Fading thickness gap under continuous nucleation

The claim to derive

Al₂O₃ is deposited by atomic layer deposition on a substrate with two kinds of area. On the growth area the film starts in the first cycle. On the non-growth area, which is Cu, it starts late: the co-reactant slowly oxidises the Cu at random places, and each oxidised place becomes an Al₂O₃ nucleus. Let Δ be the thickness on the growth area minus the mean thickness on the Cu. Well after the film on the Cu has closed,

Δ → 1/(2√(J n)),

where J is the number of nuclei per uncovered area per cycle and n is the number of cycles. The growth per cycle g does not appear.

The model and its conventions

1. Both areas start at height zero. After n cycles the growth area carries a film of thickness g n.
2. On uncovered Cu, nuclei appear independently at random places with constant J. A nucleus has zero size at birth.
3. A nucleus born at cycle m is a hemisphere of radius g(n − m) at cycle n. Where hemispheres overlap, the film is their union.
4. The cycle number is treated as continuous: births are spread evenly within each cycle, and radii and film thickness grow linearly.
5. The Cu area is wide, and the columns considered lie farther than g n from its edge, so film spreading from the growth area does not reach them. Oxidation leaves the height of the Cu surface unchanged.

Cycles are counted as pure numbers, so J has the unit of an inverse area and 1/√(J n) is a length.

Pause and predict. Nuclei form on uncovered Cu, and the uncovered part shrinks in a complicated pattern. Can this pattern be avoided?

It can. Let candidates fall at the rate J everywhere, on covered Cu as well. Those on uncovered Cu are the real nuclei; the others are imaginary. Suppose a candidate falls at distance ρ from the centre of an older hemisphere whose radius is then a ≥ ρ. When the candidate has grown to radius q, the older hemisphere has radius a + q. Any point within q of the candidate is within ρ + q ≤ a + q of the older centre. The candidate therefore adds nothing to the union. Taking candidates in order of birth, all imaginary ones can be kept without changing the film.

One more fact prepares both routes. A hemisphere centred on the surface that contains a point at height z also contains every lower point of the same column. The film has no overhangs, and its thickness in a column is the length of the covered part of that column.

Route one: count coverage at each height

Choose a point at height z above the Cu, with 0 ≤ z ≤ g n. A candidate born at cycle m and at lateral distance r covers it if

r² + z² ≤ g²(n − m)².

Pause and predict. Which births are early enough to reach height z at all?

The radius must be at least z, so m ≤ n − z/g. For each such m, the candidate must lie in a disc of area π[g²(n − m)² − z²]. The expected number of candidates that cover the point is

Q = πJ ∫ [g²(n − m)² − z²] dm, from m = 0 to n − z/g
  = πJ [g²n³/3 − n z² + 2z³/(3g)].

Candidates form a Poisson process, so the point is uncovered with probability exp(−Q).

Now measure height downwards from the level of the growth area. Put z = g n − d, where d is the lag. Expanding the powers, the constant and linear terms in d cancel:

Q = πJ [n d² − 2d³/(3g)].

At the Cu surface d = g n, which gives Q = πJg²n³/3. The uncovered fraction of the Cu is therefore exp(−πJg²n³/3), and closure means that Jg²n³ is large.

Pause and predict. How does the gap follow from exp(−Q)?

The mean thickness on the Cu is the integral of the covered fraction 1 − exp(−Q) over height. Subtracting it from g n leaves the integral of the uncovered fraction:

Δ = ∫ exp(−Q) dd, from d = 0 to g n.

This expression holds before and after closure. To find its late form, introduce the pure numbers

x = d√(πJn),  ε = 1/√(πJg²n³).

Then

Δ = [1/√(πJn)] ∫ exp(−x² + (2/3)εx³) dx, from x = 0 to 1/ε.

Pause and predict. What happens to the cubic term as n grows?

At fixed x it vanishes, because ε → 0. It also cannot spoil the integral at large x: within the limits εx ≤ 1, so the exponent is at most −x² + (2/3)x² = −x²/3. The integrand stays below exp(−x²/3), which has a finite integral. By dominated convergence, the limit may be taken inside the integral:

∫ exp(−x²) dx, from 0 to ∞, equals √π/2.

Hence

Δ → (√π/2)/√(πJn) = 1/(2√(J n)).

The next term follows by expanding the exponential to first order in ε. Since ∫ x³ exp(−x²) dx from 0 to ∞ equals 1/2, the integral becomes √π/2 + ε/3, and

Δ = [1/(2√(J n))] · [1 + 2ε/(3√π) + terms of order ε²].

The growth per cycle enters through ε. It sets how soon the limit is approached, but not the limiting law.

Route two: a race between nuclei

This route stays in one column and asks which candidate has built the film highest there. It uses a fixed number of candidates and the mean of the smallest of many random numbers.

A candidate born at cycle m and at lateral distance r reaches the height √(g²(n − m)² − r²) in the column. Its lag behind the growth area is

D = g n − √(g²(n − m)² − r²).

Pause and predict. A candidate can lose height in two ways. What are they?

It can be born late, and it can stand to the side. For m much smaller than n and r much smaller than g n, the first-order expansion in m and r² separates the two losses:

D ≈ q,  q = g m + r²/(2g n).

The exact lag is never below q. With a = g(n − m), the inequality √(a² − r²) ≤ a − r²/(2a) gives D ≥ g m + r²/(2a), and a ≤ g n makes this at least q.

Next, find how likely a small q is. Place N candidates independently and evenly in a disc of radius B = 2g n around the column and over the n cycles. To match the rate J, set N = πB²Jn, rounded to a whole number. Candidates outside the disc are too far away to reach the column.

For a lag score below some value d ≤ g n, a birth at cycle m must satisfy r² ≤ 2g n(d − g m). The allowed area, summed over births, is

∫ 2πg n(d − g m) dm, from m = 0 to d/g, = πn d².

The largest allowed radius is √2 g n, which fits inside the disc. The total available area times cycles is πB²n. One candidate therefore has q ≤ d with probability

F(d) = πn d²/(πB²n) = d²/B².

Pause and predict. The growth per cycle has cancelled in πn d². Why?

A larger g shortens the period d/g in which a competitive nucleus can be born. It also widens the area 2πg n d from which an early nucleus can compete. The two factors compensate.

For each candidate form the number U = F(q). It is evenly distributed between 0 and 1. The smallest of N such numbers, u, has the probability density N(1 − u)^(N−1). For q ≤ g n the relation is q = B√U, so the winning lag needs the mean of √u:

⟨√u⟩ = N ∫ √u (1 − u)^(N−1) du, from 0 to 1
  = Γ(3/2) Γ(N + 1)/Γ(N + 3/2).

For large N, the ratio Γ(N + 1)/Γ(N + 3/2) tends to 1/√N, and Γ(3/2) = √π/2. Hence

Δ → B√π/(2√N) = B√π/(2√(πB²Jn)) = 1/(2√(J n)).

It remains to justify replacing D by q. Choose a small fixed number δ. If the smallest score is below δB, its candidate has an exact lag that differs from q by a relative amount of order δ. Since no exact lag lies below its own q, the smallest exact lag is squeezed between the smallest q and that slightly larger value. The opposite case, with no score below δB, has probability (1 − δ²)^N. Both the gap and B√u are then at most B, so this case contributes at most B(1 − δ²)^N. Compared with the result, which is of order B/√N, this vanishes as N grows. Letting δ → 0 afterwards completes the derivation.

Why the gap fades after nucleation has ended

Pause and predict. A closed film leaves no Cu for new nuclei. Why does the product J n keep growing in the formula?

The factor n does not count real nuclei born after closure. In the race, births that matter lie between m = 0 and d/g, a period that does not contain n. The area from which they compete is 2πg n(d − g m), and this grows with n. As hemispheres become larger and flatter near their tops, a given column can be served by an early nucleus standing farther away. The film levels itself by this sideways reach.

A model calculation

Take an assumed nucleation rate J of 10¹⁰ cm⁻² per cycle and an assumed growth per cycle g of 0.1 nm. The numbers below belong to this model, not to a measured Al₂O₃ process on Cu. The uncovered fraction of the Cu has fallen to 0.01 after 164 cycles.

Pause and predict. If the cycle number is multiplied by four, what happens to the late gap?

The law predicts half the gap. Compare it with the full integral of route one:

After 200 cycles: full integral 3.89 nm; late law 3.54 nm.
After 800 cycles: full integral 1.78 nm; late law 1.77 nm.
After 3200 cycles: full integral 0.885 nm; late law 0.884 nm.

The full value lies above the late law in all three cases, in agreement with the positive first correction.

The cycle number n is varied in the plot of the gap Δ, on logarithmic axes, with J = 10¹⁰ cm⁻² per cycle and g = 0.1 nm held fixed. The full integral first rises through the late law and passes a maximum, then falls and approaches the late law from above. The vertical line marks the cycle number at which the uncovered fraction of the Cu has fallen to 0.01; the maximum lies before it.

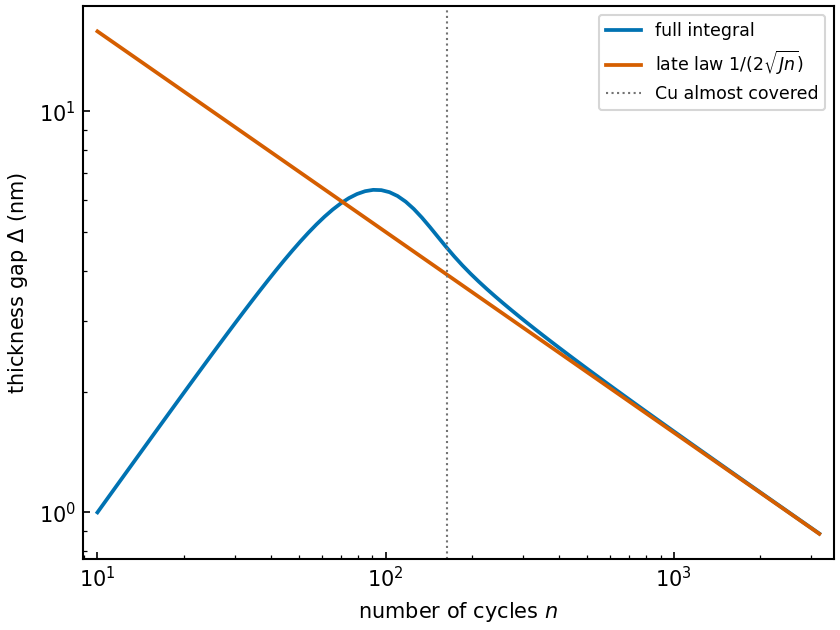

The late law reaches one growth step, Δ = g, at n = 1/(4Jg²), here 2.50 × 10⁵ cycles. In a column whose lag d is below g, the winning birth lies within the first cycle, because g m ≤ d < g requires m < 1. The lag of such a column rests on the premise that births are spread evenly inside a cycle. In the three cases above, the mean gap Δ is larger than g.

Try one design question. A gap of 5 nm is to remain after 800 cycles, at the same g. Which J does the late law allow?

Solve for J before reading on: J = 1/(4nΔ²). The answer is 1.25 × 10⁹ cm⁻² per cycle, which is lower than the assumed rate by a factor of 8. For this rate the first correction raises the gap by 2.7 %.

What each route assumes

Both routes use the five model premises, the harmlessness of imaginary candidates and the limit of large Jg²n³. Both identify the average over a wide Cu area with the average over random arrangements at one column.

Route one assumes that candidates form a Poisson process with constant rate J. It keeps the full hemisphere shape, gives the gap at every n as one integral, and takes the late limit at the end.

Route two assumes a fixed number of independent, evenly placed candidates, matched to J by N = πB²Jn. It expands the hemisphere near its top before averaging, and obtains the factor 1/2 from the mean of the smallest random number. It needs neither the Poisson probability of an uncovered point nor an integral over film height.